# Gaussian-quadrature DVR: limits and scaling of the non-variational error

A discrete variable representation (DVR) replaces the matrix of a potential by its values at the eigenvalues of a truncated coordinate matrix. Its levels carry two errors, one from truncating the basis and one from the quadrature. Their competition decides whether a computed level lies above or below the true one.

## Nodes, weights and the sign of the error

Take real orthonormal functions $\phi_n(x)=\phi_0(x)p_n(x)$, where $p_n$ is a polynomial of degree $n$ with positive leading coefficient and $p_0=1$. Orthogonal polynomials obey the recurrence

$$xp_n=b_{n+1}p_{n+1}+d_np_n+b_np_{n-1},\qquad b_n=\langle n|x|n-1\rangle,\quad b_0=0 .$$

The matrix $X$ of $x$ in the functions $n=0,\dots,N-1$ is therefore tridiagonal. At each of the $N$ simple real zeros $x_\alpha$ of $p_N$, the recurrence makes $(p_0,\dots,p_{N-1})$ an eigenvector of $X$ with eigenvalue $x_\alpha$. The normalised eigenvectors form the orthogonal matrix

$$T_{n\alpha}=\sqrt{w_\alpha}\,p_n(x_\alpha),\qquad w_\alpha^{-1}=\sum_{n<N}p_n(x_\alpha)^2 . \tag{1}$$

The DVR represents a potential $V$ by $V(X)$, whose elements are the quadrature sums $\sum_\alpha w_\alpha p_m(x_\alpha)V(x_\alpha)p_n(x_\alpha)$.

Orthogonality of $T$ shows that this rule integrates every polynomial of degree below $N$ exactly under the weight $\phi_0^2$. A polynomial of degree up to $2N-1$ is such a polynomial plus $qp_N$, with $q$ of degree below $N$, and $qp_N$ contributes zero to both sum and integral. The rule is thus exact to degree $2N-1$: it is the Gauss rule.

For any orthonormal basis, let $P$ project on the $N$ retained functions and put $Q=1-P$. Since $X=PxP$, the matrix $X^2$ falls short of the projected $x^2$ by

$$\Delta=Px^2P-X^2=PxQxP , \tag{2}$$

which is positive semidefinite. In a polynomial basis $x$ leads out of the retained space from the last function alone, so

$$\Delta=b_N^2\,|N-1\rangle\langle N-1| . \tag{3}$$

Suppose that a term $\kappa x^2/2$ with $\kappa>0$ is put on the grid and the rest of the Hamiltonian $H$ is projected without approximation. Then $H_{\rm DVR}=PHP-\kappa\Delta/2$. By the min–max theorem, the levels of $PHP$ lie at or above those of $H$, and the DVR levels lie at or below those of $PHP$. The two errors have opposite signs, and the variational bound is lost.

## Dimensional analysis

Consider a non-rotating bond of reduced mass $\mu$, with the displacement $x$ ranging over the whole line:

$$H=H_0+\tfrac12\kappa x^2,\qquad H_0=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+D_e\left(1-e^{-ax}\right)^2 .$$

The five quantities $\hbar,\mu,D_e,a,\kappa$ involve three dimensions and leave two pure numbers. With $\omega=a\sqrt{2D_e/\mu}$ and $\ell=\sqrt{\hbar/\mu\omega}$, choose the anharmonicity and the relative stiffening,

$$\chi=\frac{a^2\ell^2}{2}=\frac{\hbar\omega}{4D_e},\qquad \eta=\frac{\kappa}{\mu\omega^2}.$$

Write $s=ax$, $K=1/\chi$, $M=K-1$ and $r=\eta/\chi$. Then

$$\frac{H}{\hbar\omega}=-\chi\frac{d^2}{ds^2}+\frac{(1-e^{-s})^2}{4\chi}+\frac r4s^2 . \tag{4}$$

In the eigenbasis of $H_0$, each element of $\Delta$ is $\ell^2$ times a function of $N$ and $\chi$. Each level error is $\hbar\omega$ times a function of $N$, $\chi$ and $\eta$.

For a model of the OH stretch, take masses of 15.995 and 1.008 amu, an assumed harmonic wavenumber of 3700 cm⁻¹ and an assumed $K$ of 44. All numbers below belong to this model. It has $\chi$ = 0.0227, $\ell$ = 0.0980 Å, $a$ = 2.17 Å⁻¹ and $D_e/hc$ = 40700 cm⁻¹.

## The harmonic limit: small and large $N$

At $\chi=\eta=0$ the eigenfunctions are Hermite functions, with $b_N^2=N\ell^2/2$. Project the kinetic energy and put the whole potential $\mu\omega^2x^2/2$ on the grid. Then $PHP$ is diagonal, and by Eq. (3) the levels $n\le N-2$ are unchanged. The last becomes

$$E_{\rm last}=\left(N-\tfrac12\right)\hbar\omega-\tfrac14N\hbar\omega=\left(\tfrac34N-\tfrac12\right)\hbar\omega . \tag{5}$$

At $N=1$ half the zero-point energy is lost, because the single node sits at the potential minimum. At large $N$ the relative error is $\tfrac14+1/(8N)+O(N^{-2})$ and does not vanish.

The crossover is at $N=4$, where $E_{\rm last}$ meets the level $n=N-2$. For $N<4$ the displaced level is the highest, and for $N>4$ it lies inside the spectrum. In ascending order, the first $\lfloor 3N/4\rfloor$ eigenvalues are correct and all the others are too low.

## The Morse basis: small and large $\chi$

The potential-optimised DVR diagonalises $x$ in the lowest $N$ eigenfunctions of $H_0$. It retains $H_0$ through its eigenvalues and puts the remainder $\kappa x^2/2$ on the grid. With $y=Ke^{-s}$, the bound states and their energies are

$$\phi_n\propto y^{M/2-n}e^{-y/2}L_n^{(M-2n)}(y),\qquad E_n-E_0=\hbar\omega\chi\,n(M-n),$$

for $n<M/2$. Here $L_n^{(\beta)}$ is a Laguerre polynomial and the normalisation constants are positive. The model has $N_b$ = 22 bound states.

The ratio $\phi_n/\phi_0$ is a polynomial of degree $n$ in $u=e^s-1$. Diagonalising $u$ would therefore give a Gauss rule in $u$, provided that $2N-1<M$ so that the integrals converge. The matrix of $s=\ln(1+u)$, however, is full. Its elements are the Morse integrals

$$s_{nm}=\frac{(-1)^{n-m+1}}{(n-m)(M-n-m)}\left[(M-2n)(M-2m)\frac{\binom Mm}{\binom Mn}\right]^{1/2},\quad n>m, \tag{6}$$

$$s_{nn}=\ln K+\psi(K-n)-\psi(K-2n)-\psi(M-2n),$$

where $\psi$ is the digamma function.

**Small $\chi$ at fixed $N$.** Equation (6) gives $s_{n+j,n}^2\simeq\chi^j(n+j)!/(j^2\,n!)$. The power arises because $u$ is tridiagonal, with leading off-diagonal elements $u_{n,n-1}\simeq\sqrt{n\chi}$, and $u^j$ is the first term of $\ln(1+u)$ to connect states $j$ apart. The state $k=N$ thus leads the sum $\Delta_{nn}=\sum_{k\ge N}x_{kn}^2$, which includes the continuum:

$$\Delta_{nn}\simeq\frac{\ell^2}{2}\,\frac{N!}{(N-n)^2\,n!}\,\chi^{N-n-1}. \tag{7}$$

Every diagonal element now has an error, reduced by one power of $\chi$ for each step down from the top.

The first correction to the last element needs two terms,

$$s_{N,N-1}^2=\frac{N}{K-N}\left[1-\frac1{(K-2N)^2}\right],\qquad s_{N+1,N-1}^2\simeq\tfrac14N(N+1)\chi^2 .$$

Their sum gives

$$\Delta_{N-1,N-1}=\frac{N\ell^2}{2}\left[1+\frac{5N+1}{4}\chi+O(\chi^2)\right], \tag{8}$$

while Eq. (7) gives $\Delta_{N-2,N-2}/\Delta_{N-1,N-1}\simeq(N-1)\chi/4$. The departure from the Gaussian form (3) is therefore governed by $N\chi$.

For the model with $N=6$, direct integration gives 1.22 for the bracket in Eq. (8), against 1.18 at first order. The ratio of the last two diagonal elements is 0.0333, against the leading value 0.0284.

**Large $\chi$.** A basis of $N$ bound states exists for $\chi<1/(2N-1)$. Put $\epsilon=K-2N+1$ and let $\epsilon\to0$. The density of the top state develops the long tail $e^{-\epsilon s}$, so its average of $e^{ts}$ is $\epsilon/(\epsilon-t)$ times a factor regular at $t=\epsilon=0$. Its mean is then $1/\epsilon+O(1)$ and its variance $\epsilon^{-2}+O(1)$. Its off-diagonal elements (6) vanish as $\epsilon^{1/2}$. One node recedes to $x\simeq1/(a\epsilon)$, and

$$a^2\Delta_{N-1,N-1}=\epsilon^{-2}+O(1).$$

## The ground state from small to large $N$

The ground-state deficit can be bounded without expanding in $\chi$. Define the oscillator strengths $f_k=2\mu(E_k-E_0)x_{k0}^2/\hbar^2$. For bound states, Eq. (6) gives

$$f_k=k(M-k)s_{k0}^2=g_k-g_{k+1},\qquad g_k=\binom{M-1}{k-1}^{-1}.$$

The Thomas–Reiche–Kuhn sum rule sets the total strength, continuum included, to $1=g_1$. The retained terms telescope, so the omitted states carry the strength $g_N$.

For $N<N_b$, the state $k=N$ alone gives a lower bound on $\Delta_{00}$. No omitted state lies below $E_N$, which gives an upper bound:

$$\left(1-\frac{N}{M-N}\right)\frac{g_N}{N(M-N)}\le a^2\Delta_{00}\le\frac{g_N}{N(M-N)} . \tag{9}$$

Three regimes follow from $g_N=(N-1)!/[(K-2)(K-3)\cdots(K-N)]$.

1. **Power law.** Expanding the denominator gives $g_N=(N-1)!\,\chi^{N-1}[1+\tfrac12(N-1)(N+2)\chi+\dots]$. The correction is small for $N\ll\sqrt{2K}$, a crossover size of 9.4 in the model.

2. **Slowing convergence.** Each added function multiplies $g_N$ by $N/(M-N)$. This factor reaches $\tfrac12$ at $N=M/3$ and approaches unity as $N$ approaches $M/2$.

3. **Saturation.** For even $K$ the bound states run out at $N_b=K/2$. Stirling's formula gives the remaining strength,

$$g_{N_b}\simeq2^{2-K}\sqrt{\frac{\pi(K-2)}2}\left[1+\frac1{4(K-2)}\right].$$

This strength, 1.86 × 10⁻¹² in the model, belongs to the continuum. It vanishes faster than any power of $\chi$, but it keeps $\Delta_{00}$ positive in every bound-state basis.

In the ground state $y$ has a gamma distribution of shape $M$, so the variance of $s$ is $\psi'(M)$. Hence $a^2\Delta_{00}=\psi'(M)-\sum_{k=1}^{N-1}s_{k0}^2$, which gives the following values, all in units of $\ell^2$.

| $N$ | $\Delta_{00}$ | Upper bound (9) | Power law (7) |
|---|---|---|---|
| 2 | 0.00629 | 0.00639 | 0.00568 |
| 4 | 1.20 × 10⁻⁵ | 1.23 × 10⁻⁵ | 8.80 × 10⁻⁶ |
| 8 | 2.84 × 10⁻⁹ | 2.91 × 10⁻⁹ | 9.87 × 10⁻¹⁰ |
| 14 | 2.06 × 10⁻¹² | 2.12 × 10⁻¹² | 9.60 × 10⁻¹⁴ |

## Small and large stiffening: where the sign changes

Let $\delta E$ be the DVR ground level minus that of $H$. To compare its two parts, take $\chi\to0$ and $\eta\to0$ at fixed $r$ and fixed $N\ge2$. Write the true ground state as $\Phi=\phi_0F$. From Eq. (4),

$$(H_0-E_0)\,\phi_0F=\hbar\omega\,\phi_0\left[-\chi\frac{d^2F}{ds^2}+(1-\chi-e^{-s})\frac{dF}{ds}\right].$$

The shift of the level is of order $\chi\hbar\omega$, and $(1-e^{-s})\,d/ds=u\,d/du$. At leading order the Schrödinger equation is therefore

$$u\frac{dF}{du}=-\frac r4\ln^2(1+u)\,F,\qquad F(0)=1 .$$

Define $G=F\ln(1+u)$, and let $F_k$ and $G_k$ be the coefficients of $u^k$. The series begin

$$F=1-\frac r8u^2+\frac r{12}u^3+\dots,\qquad G=u-\frac12u^2+\left(\frac13-\frac r8\right)u^3+\dots$$

The function $u^k\phi_0$ has the leading component $\sqrt{k!\,\chi^k}$ along $\phi_k$ and none along higher states. The first omitted amplitude of $\Phi$ is thus $\sqrt{N!\,\chi^N}F_N$. Dropping it raises the energy by its square times $N\hbar\omega$.

The quadrature lowers the energy by $\tfrac14r\hbar\omega\,\|QsP\Phi\|^2$, and the leading component of $QsP\Phi$ is $\sqrt{N!\,\chi^N}G_N$. Together these give

$$\delta E\simeq\hbar\omega\,N!\,\chi^N\left[NF_N^2-\frac r4G_N^2\right]. \tag{10}$$

**For $\eta\ll\chi$,** $F_N$ is of order $r$ and $G_N^2\to1/N^2$. Then

$$\delta E\simeq-\hbar\omega\,\frac{N!}{4N^2}\,\eta\chi^{N-1},$$

which is $-\kappa\Delta_{00}/2$ with Eq. (7). The quadrature error is linear in $\eta$ and the truncation error quadratic, so a sufficiently weak stiffening puts the DVR level below the true one.

**For $\chi\ll\eta\ll1$,** the highest powers of $r$ come from $F\simeq\exp(-ru^2/8)$. For even $N$ the term in $F_N$ dominates Eq. (10). For odd $N$ the term in $G_N\simeq F_{N-1}$ dominates:

$$\frac{\delta E}{\hbar\omega}\simeq\begin{cases}N\dbinom{N}{N/2}\left(\dfrac\eta8\right)^N,&N\text{ even},\\[2ex]-2N\dbinom{N-1}{(N-1)/2}\left(\dfrac\eta8\right)^N,&N\text{ odd}.\end{cases}$$

The alternation reflects parity. In the harmonic limit the deficit (3) acts on the even ground state only when $\phi_{N-1}$ is even.

**The crossovers** lie at $\eta$ of order $\chi$. For the two smallest bases, Eq. (10) reads

$$\left.\frac{\delta E}{\hbar\omega}\right|_{N=2}\simeq\frac{\eta(\eta-2\chi)}{16},\qquad\left.\frac{\delta E}{\hbar\omega}\right|_{N=3}\simeq-\frac{\eta\chi^2}6+\frac{\eta^2\chi}4-\frac{3\eta^3}{128}. \tag{11}$$

The first changes sign at $r=2$. The second is positive between $r_\pm=(16\pm8\sqrt3)/3$ and negative outside. With the model's $\chi$, the lower root corresponds to $\eta$ = 0.0162, or $\kappa$ = 12.4 N/m, and the upper root to $\eta$ = 0.226.

The table compares Eq. (11) for $N=3$ with diagonalisation for the model. The reference is the ground level for $N=12$, checked against a solution on a uniform grid.

| $r$ | $\eta$ | $\delta E/hc$, Eq. (11) (cm⁻¹) | $\delta E/hc$, diagonalised (cm⁻¹) |
|---|---|---|---|
| 0.5 | 0.0114 | −0.00103 | −0.00148 |
| 1 | 0.0227 | 0.00260 | 0.00280 |
| 4 | 0.0909 | 0.0796 | 0.147 |
| 25 | 0.568 | −9.30 | 8.24 |

In the last row the premise $\eta\ll1$ is not met, and the diagonalised error is positive although Eq. (11) is negative. The first two rows bracket $r_-$ = 0.715. Between them the model's DVR ground level passes from below the true level to above it.

Both curves of the error cross zero near $r_-$, but only that of Eq. (11) turns negative again, at $r_+$ = 9.95. They show $\delta E$ in units of $\hbar\omega\,\eta^2\chi$ against $r$, from Eq. (11) and from diagonalisation, for $N=3$ and $\chi$ = 0.0227. The diagonalised level stays above the true one up to the end of the range at $r$ = 25, so the leading-order formula locates only the lower crossover in this model.

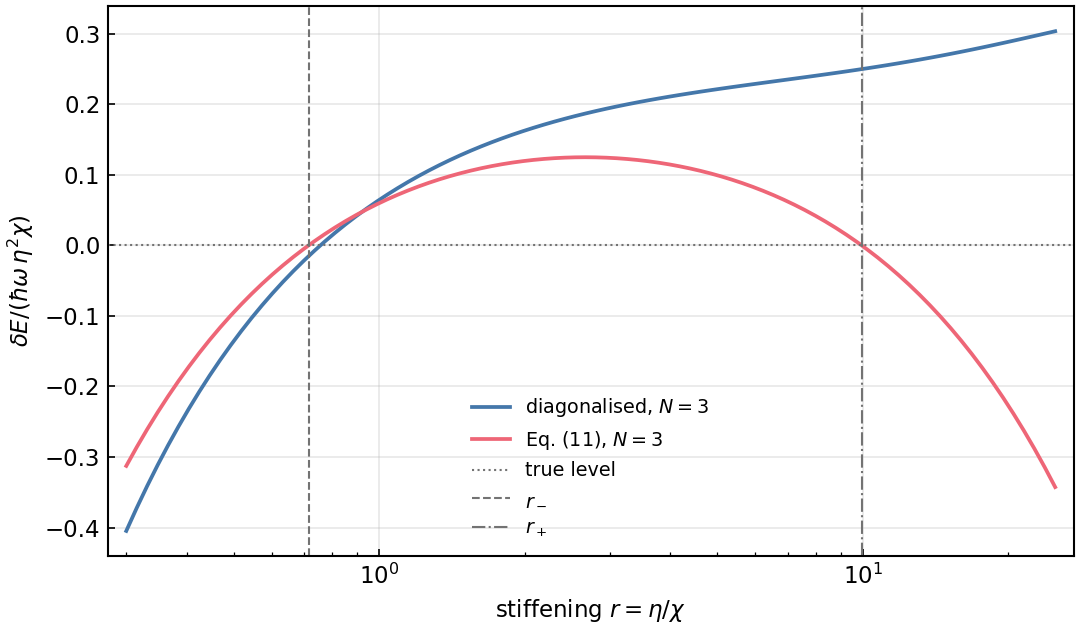

